Dear Marta,

Take the ReO₃ electrode under a perovskite memory oxide, and treat the film as bulk crystal with its normal along a cube axis. Each of the three $t_{2g}$ orbitals then forms a band that disperses in two directions and is flat in the third. For $d_{xy}$ it is

$$E(\mathbf k)=\frac{E_d+E_p}{2}+\sqrt{\left(\frac{E_d-E_p}{2}\right)^2+4\gamma^2\left(\sin^2\frac{k_xa}{2}+\sin^2\frac{k_ya}{2}\right)} .$$

Its density of states jumps at both band edges and has a logarithmic peak where $(E-E_d)(E-E_p)=4\gamma^2$, with $\gamma$ the metal–oxygen hopping integral. One $d$ electron per cell fills three intersecting cylinders in $\mathbf k$ space. Below I derive the band and its density of states twice, first with Bloch sums and then in real space, and I close with the premises of each route.

## The model and its conventions

The metal atoms sit on a simple cubic lattice of constant $a$, with one oxygen at the midpoint of each cube edge. This is the perovskite framework with the large-cation site empty. The basis is orthonormal: the three $t_{2g}$ orbitals at energy $E_d$ and the oxygen $p$ orbitals at energy $E_p$, with $E_d>E_p$.

Hopping is kept between nearest metal–oxygen pairs, in the two-centre approximation. A pair then has rotational symmetry about its bond, and orbitals with different angular momentum about that axis do not couple. Three facts follow for $d_{xy}$:

- Along $x$ it couples to $p_y$, with matrix element $+\gamma$ for the oxygen at $+a/2$ and $-\gamma$ for the one at $-a/2$, because $d_{xy}$ is odd in $x$.
- Along $y$ it couples to $p_x$ with the same two values, by the symmetry that exchanges $x$ and $y$.
- Along $z$ it has angular momentum $\pm2$ about the bond, whereas $p$ orbitals have $0$ or $\pm1$, so the coupling vanishes.

Here $\gamma$ is the $pd\pi$ integral. The orbital $d_{xz}$ uses $p_z$ on the $x$ bonds and $p_x$ on the $z$ bonds. The orbital $d_{yz}$ uses $p_z$ on the $y$ bonds and $p_y$ on the $z$ bonds. No oxygen orbital is used twice, so the problem splits into three blocks that differ by a relabelling of axes. I work out the $d_{xy}$ block.

All densities of states below are for one orbital and one spin, per unit cell. I use the abbreviation

$$w=\frac{(E-E_d)(E-E_p)}{4\gamma^2}.$$

## First derivation: Bloch sums and an integral over the zone

**The band.** Form Bloch sums with the phase $e^{i\mathbf k\cdot\mathbf r}$ taken at the position $\mathbf r$ of each orbital. The two oxygens along $x$ contribute

$$\gamma\left(e^{ik_xa/2}-e^{-ik_xa/2}\right)=2i\gamma\sin\frac{k_xa}{2}$$

to the matrix element between $d_{xy}$ and $p_y$. The $y$ direction gives the same with $k_y$. With $s_x=\sin(k_xa/2)$ and $s_y=\sin(k_ya/2)$, the block is

$$H(\mathbf k)=\begin{pmatrix}E_d&2i\gamma s_x&2i\gamma s_y\\-2i\gamma s_x&E_p&0\\-2i\gamma s_y&0&E_p\end{pmatrix}.$$

Expanding the determinant gives

$$\det(E-H)=(E-E_p)\left[(E-E_d)(E-E_p)-4\gamma^2(s_x^2+s_y^2)\right].$$

The first factor is a nonbonding oxygen band at $E_p$. The bracket is a quadratic equation for $E$. Its larger root is the $\pi^*$ band stated at the top, and its smaller root is the bonding partner. On both branches

$$w=s_x^2+s_y^2 .$$

The component $k_z$ does not appear, so the band is flat along $z$.

**From $w$ to energy.** On the upper branch $w$ increases with $E$ and runs from 0 to 2. Let $\rho(w)$ be the density of states in the variable $w$. The density in energy is then

$$D(E)=\rho(w)\,\frac{dw}{dE}=\rho(w)\,\frac{2E-E_d-E_p}{4\gamma^2}.$$

The last factor is finite and positive throughout the band, because $E_d>E_p$. Jumps and peaks of $D$ therefore come from $\rho$.

**The integral.** The angles $k_xa$ and $k_ya$ are uniformly distributed. For one uniform angle $\theta$, the quantity $u=\sin^2(\theta/2)$ has the density $1/\left(\pi\sqrt{u(1-u)}\right)$ on $0<u<1$. The sum of two such quantities has the convolution as its density. For $0<w<1$ this is

$$\rho(w)=\frac1{\pi^2}\int_0^w\frac{du}{\sqrt{u(1-u)(w-u)(1-w+u)}} .$$

The substitution $u=w\sin^2\varphi$ removes the endpoint singularities:

$$\rho(w)=\frac{2}{\pi^2}\int_0^{\pi/2}\frac{d\varphi}{\sqrt{(1-w\sin^2\varphi)(1-w\cos^2\varphi)}} .$$

Replacing each angle $\theta$ by $\pi-\theta$ turns $w$ into $2-w$ and leaves the distribution of angles unchanged. Hence $\rho(2-w)=\rho(w)$, which supplies the upper half of the band.

**The edges.** As $w\to0$ the integrand tends to 1, so $\rho\to1/\pi$. By the symmetry, $\rho\to1/\pi$ as $w\to2$ as well. Outside $0\le w\le2$ the $\pi^*$ band has no states, so $\rho$ jumps at both ends. In energy the jumps are

$$D(E_d^+)=\frac{E_d-E_p}{4\pi\gamma^2},\qquad D(E_{\rm top}^-)=\frac{1}{2\pi\gamma^2}\sqrt{\left(\frac{E_d-E_p}{2}\right)^2+8\gamma^2}.$$

The upper jump is the larger one. The lower jump is proportional to $E_d-E_p$, so it requires the two levels to differ.

**The peak.** Put $w=1-\eta$ with small positive $\eta$. The second factor under the root is $\eta+(1-\eta)\sin^2\varphi$, so near $\varphi=0$ the integrand behaves as $1/\sqrt{\eta+\varphi^2}$. This end contributes $\tfrac12\ln(1/\eta)$ plus a bounded term. The end $\varphi=\pi/2$ contributes the same amount through the first factor. Therefore

$$\rho(w)=\frac{2}{\pi^2}\ln\frac1{|1-w|}+\text{bounded terms},$$

where the symmetry covers $w>1$. The peak lies at $w=1$, which is $(E-E_d)(E-E_p)=4\gamma^2$. This completes the first derivation.

## Second derivation: eliminating oxygen and counting walks

This route uses neither Bloch sums nor an integral over the zone.

**Elimination.** Since $d_{xy}$ has no coupling along $z$, the crystal separates into independent square sheets. Take a finite sheet of $N\times N$ metal sites in which each metal atom keeps its four in-plane oxygens, so that the sheet ends in oxygen. Let $c_{m,n}$ be the amplitude on metal site $(m,n)$. The oxygen between $(m,n)$ and $(m+1,n)$ has an amplitude $p$ that obeys

$$(E-E_p)\,p=\gamma\left(c_{m,n}-c_{m+1,n}\right).$$

The minus sign appears because this oxygen lies on the negative side of site $(m+1,n)$. An oxygen at the border has one metal neighbour. It obeys the same equation if $c$ is set to zero on the missing site.

For $E\neq E_p$, solve for the oxygen amplitudes and insert them into the equation for the metal site. The result is

$$(E-E_d)(E-E_p)\,c_{m,n}=\gamma^2\left(4c_{m,n}-c_{m+1,n}-c_{m-1,n}-c_{m,n+1}-c_{m,n-1}\right).$$

The oxygens have turned the problem into a difference equation on the metal sites, with $c=0$ just outside the sheet.

**The band.** Try the product $c_{m,n}=\sin(m\theta)\sin(n\theta')$. In one direction,

$$2\sin m\theta-\sin(m+1)\theta-\sin(m-1)\theta=4\sin^2\frac\theta2\,\sin m\theta .$$

The condition at the border selects $\theta=\pi j/(N+1)$ with $j=1,\dots,N$, and likewise for $\theta'$. These $N^2$ products are linearly independent, so they are a complete set on the $N^2$ metal sites. Each one satisfies

$$(E-E_d)(E-E_p)=4\gamma^2\left(\sin^2\frac{\theta}{2}+\sin^2\frac{\theta'}{2}\right).$$

The right-hand side is positive. Each product therefore gives one level above $E_d$ and one below $E_p$. The upper levels are

$$E=\frac{E_d+E_p}{2}+\sqrt{\left(\frac{E_d-E_p}{2}\right)^2+4\gamma^2\left(\sin^2\frac\theta2+\sin^2\frac{\theta'}2\right)} .$$

A standing wave with angle $\theta$ per site has wave number $k_x=\theta/a$, and the other direction has $k_y=\theta'/a$. As $N\to\infty$ the angles fill the interval from 0 to $\pi$, and the levels become the band stated at the top. The sheets are independent, so the energy has no dependence on $k_z$.

**The distribution of $w$ from walks.** Now let the sheet be infinite. Let $A$ be the operator that adds the amplitudes of the four neighbours. Dividing the difference equation by $4\gamma^2$ gives $w=1-t$, where $t$ denotes a spectral value of $A/4$. All metal sites are equivalent, so the distribution of $t$ per cell is the spectral distribution at one site. Its $n$th moment is the number of closed walks of $n$ steps from that site, divided by $4^n$.

Count the walks in the rotated coordinates $m+n'$ and $m-n'$, where $(m,n')$ is the position of the walker. Each of the four possible steps changes both coordinates by $\pm1$, and the four sign combinations occur once each. A closed walk is therefore a pair of independent closed walks on a line. The number is $\binom{n}{n/2}^2$ for even $n$ and zero for odd $n$.

The average of $\cos^n\alpha$ over a uniform angle is $\binom{n}{n/2}/2^n$ for even $n$ and zero for odd $n$. So $t$ has the same moments as $\cos\alpha\cos\beta$ with two independent uniform angles. Moments determine a distribution on a bounded interval, hence the two distributions agree.

**The density.** Hold $\beta$ fixed. The product $\cos\alpha\cos\beta$ has the density $1/\left(\pi\sqrt{\cos^2\beta-t^2}\right)$ for $|t|<|\cos\beta|$. Averaging over $\beta$ gives

$$\rho=\frac{2}{\pi^2}\int_0^{\arccos|t|}\frac{d\beta}{\sqrt{\cos^2\beta-t^2}} .$$

Substitute $\sin\beta=\sqrt{1-t^2}\,\sin\varphi$. The integral becomes the complete elliptic integral

$$K(\mu)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-\mu\sin^2\varphi}}$$

with parameter $\mu=1-t^2$. With $t=1-w$ the density of states is

$$\rho(w)=\frac{2}{\pi^2}K\big(w(2-w)\big),\qquad 0<w<2 .$$

At both edges $\mu\to0$ and $K\to\pi/2$, which gives the jumps of height $1/\pi$. Near the centre $\mu\to1$, where $K(\mu)\to\ln\left(4/\sqrt{1-\mu}\right)$. Hence

$$\rho(w)\to\frac2{\pi^2}\ln\frac{4}{|1-w|}\qquad(w\to1).$$

This is the logarithmic peak again, at the same energy and with the same coefficient. The second route also supplies the constant under the logarithm. Multiplication by $dw/dE$, as before, turns $\rho(w)$ into $D(E)$.

The distance $|1-w|$ from the peak is the variable against which the figure shows the full $\rho(w)$ and its logarithmic form; neither depends on $E_d$, $E_p$ or $\gamma$. At the band edges, where $|1-w|=1$, the full density is $1/\pi=$ 0.318 and the logarithmic form gives 0.281. Towards the peak, on the left, the two curves merge into a straight line on the logarithmic axis.

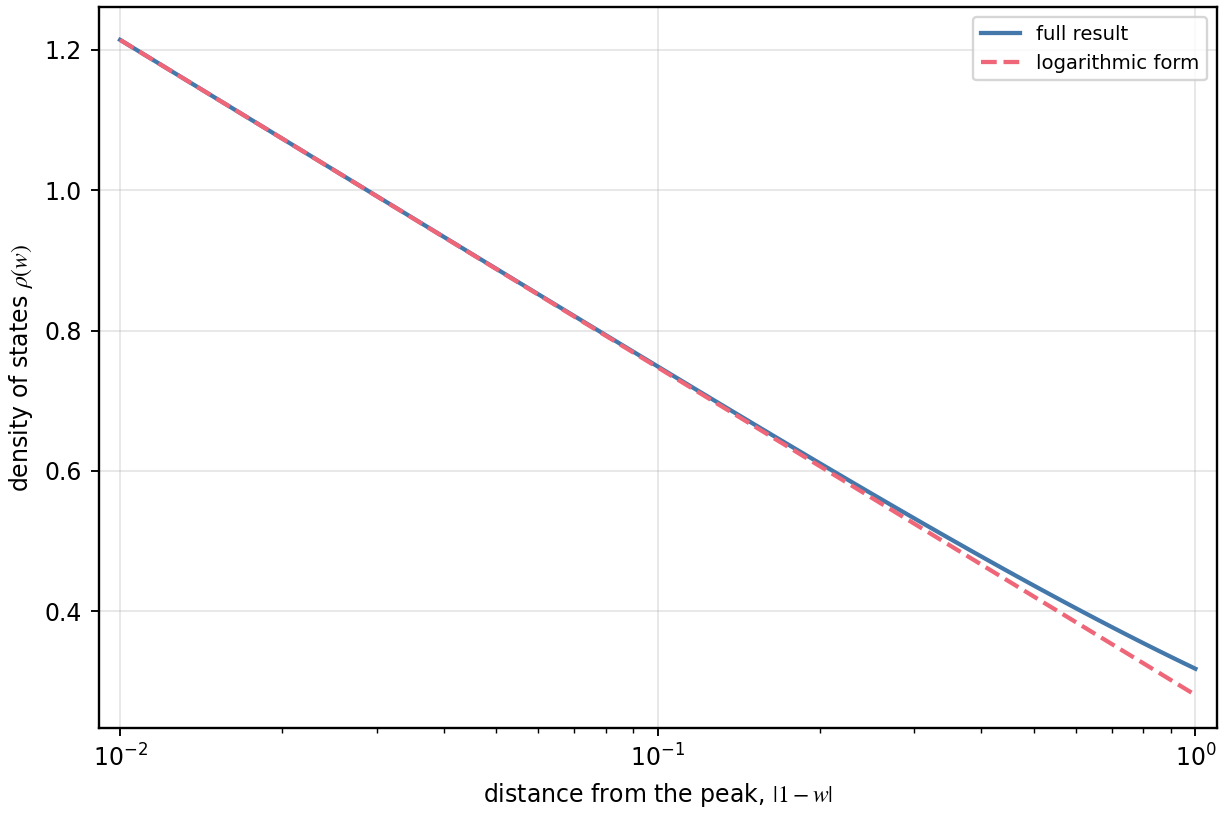

## One electron and three cylinders

Formal charges leave one of the seven valence electrons of Re after three oxygens have taken two each. Assume that the oxygen-derived bands are full and the $\sigma^*$ bands are empty, and take zero temperature. The cubic symmetry divides the electron equally among three orbitals and two spins, so each $\pi^*$ band is filled to $1/6$:

$$\int_0^{w_F}\frac{2}{\pi^2}K\big(w(2-w)\big)\,dw=\frac16 .$$

The solution is $w_F=$ 0.458. It depends on neither $E_d$, $E_p$ nor $\gamma$. The symmetry of $\rho$ puts half filling at $w=1$, so the Fermi level lies below the logarithmic peak.

The $d_{xy}$ Fermi surface is $\sin^2(k_xa/2)+\sin^2(k_ya/2)=w_F$, a cylinder along $k_z$. The other two orbitals give equal cylinders along $k_x$ and $k_y$. The $d_{xy}$ and $d_{yz}$ cylinders meet where $k_x=\pm k_z$. All three meet at eight points on the body diagonals, where each squared sine equals $w_F/2$. The blocks are uncoupled, so the surfaces cross without a gap.

For energies I use assumed model parameters: $E_d-E_p=$ 3 eV, $\gamma=$ 1.2 eV and $a=$ 3.8 Å. The numbers that rest on them belong to this model.

| Feature | $w$ | $E-E_d$ (eV) | $D$ (1/eV) |
|---|---|---|---|
| Lower edge | 0 | 0 | 0.166 |
| Fermi level | 0.458 | 0.711 | 0.324 |
| Logarithmic peak | 1 | 1.33 | diverges |
| Upper edge | 2 | 2.21 | 0.410 |

At the edges $D$ is the limit from inside the band. Summed over three orbitals and two spins, the density at the Fermi level is 1.95 states per eV and cell.

Three consequences bear on measurements:

1. **Shape.** The cylinder radius is 3.91 nm⁻¹ along a cube axis and 3.71 nm⁻¹ along the diagonal between two axes. The cross-section bulges towards the axes.
2. **Quantum oscillations.** The cross-section has area $\frac16(2\pi/a)^2$. With the magnetic field along the cylinder axis, Onsager's relation gives the frequency $h/(6ea^2)$, which is 4770 T for the assumed $a$. It does not depend on $E_d$, $E_p$ or $\gamma$.
3. **Current through the film.** With the film normal along $z$, the $d_{xy}$ band has zero group velocity along the normal. Band current in that direction is carried by $d_{xz}$ and $d_{yz}$.

For photoemission you may also want the metal weight of a state. The oxygen amplitudes carry $(E-E_d)/(E-E_p)$ times the weight on the metal, so the normalised $d$ weight is

$$\frac{E-E_p}{2E-E_d-E_p}.$$

It equals 1 at the lower edge and 0.839 at the Fermi level of the model.

## What each route assumes

**Both routes** assume independent electrons, an orthonormal basis, equal site energies within each species, and $E_d>E_p$. They keep the nearest-neighbour $pd\pi$ hopping in the two-centre approximation. They leave out direct metal–metal and oxygen–oxygen hopping, spin–orbit coupling and distortions of the cubic framework. The flatness along the third axis rests on these omissions, since they separate the three blocks and decouple the sheets.

**The first route** assumes in addition an infinite periodic crystal, so that Bloch's theorem applies and the wave vectors fill the zone uniformly. The convolution then uses the fact that $w$ is a sum of one term in $k_x$ and one in $k_y$.

**The second route** replaces Bloch's theorem by an explicit solution on a finite sheet. It assumes that the sheet ends in oxygen, which fixes the border condition, and that $E\neq E_p$, which permits the elimination. The nonbonding oxygen states at $E_p$ are therefore outside its reach. The count of walks assumes an infinite sheet with equivalent metal sites.

The elimination itself needs no periodicity. If metal atoms are missing but each remaining one keeps its four in-plane oxygens, the difference equation still holds, with $c=0$ on the vacant sites. The sum over at most four neighbours has eigenvalues between $-4$ and $4$, so $w$ stays between 0 and 2. Within the model, such vacancies create no $\pi^*$ level outside the original band edges.

Yours,

Jonas